## Polarization contrast as a measure of hole mixing

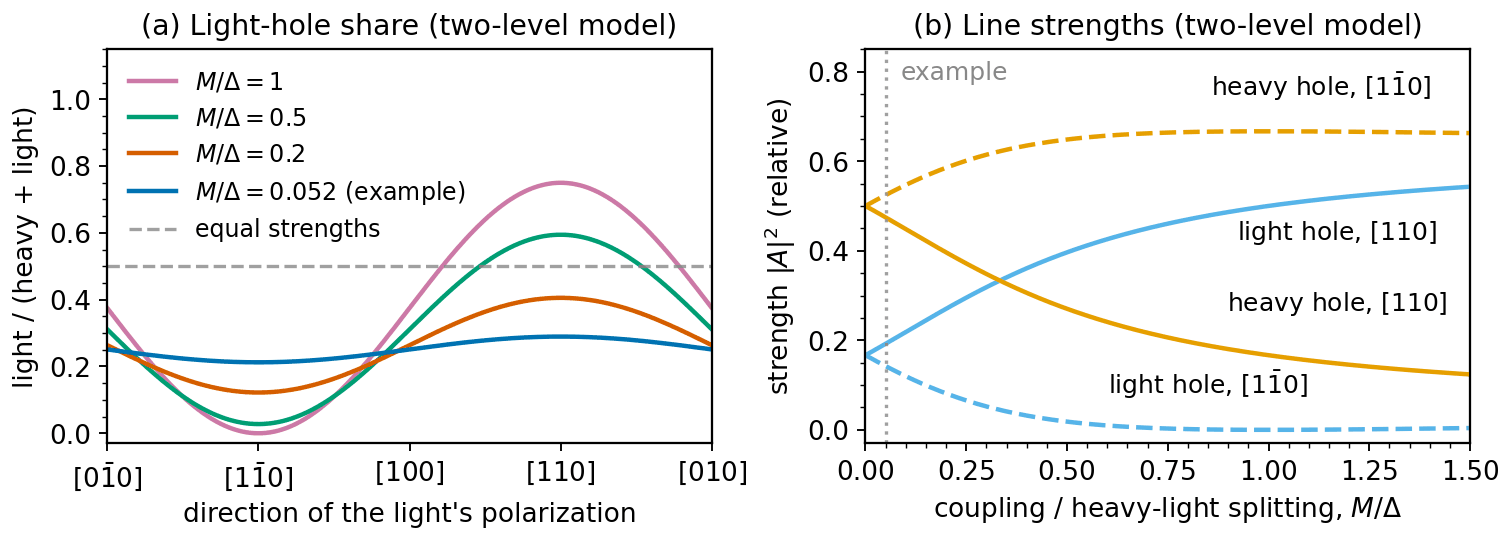

In a [001] quantum well with unequal interface bonds, heavy and light holes mix even at zero in-plane wavevector. The figure treats one level of each, with equal envelopes, splitting $\Delta$ and off-diagonal element of magnitude $\sqrt3M/2$. Either line can gauge $M/\Delta$ through its contrast $P=(I_{[110]}-I_{[1\bar10]})/(I_{[110]}+I_{[1\bar10]})$, where $I$ is the line strength.

**Light-hole line: weak coupling.** At the left edge of panel (b), the blue and orange pairs open equally fast, but the blue pair starts from one third of the strength. Its $|P|$ therefore grows three times as fast.

**Heavy-hole line: strong coupling.** Where the dashed blue curve touches zero, the light-hole contrast is complete and stationary; beyond that point it falls, so one value of $P$ can belong to two couplings. At the same coupling the orange curves give $P\approx(0.17-0.67)/(0.17+0.67)\approx-0.6$, and $|P|$ is still growing.

The weak-coupling advantage depends on isolating two levels. For a model InGaAs/InP well at the dotted line, four-band diagonalization gives $+5.1\%$ for the light-hole line and $-5.7\%$ for the heavy-hole line: mixing with higher heavy-hole levels removes the threefold gain.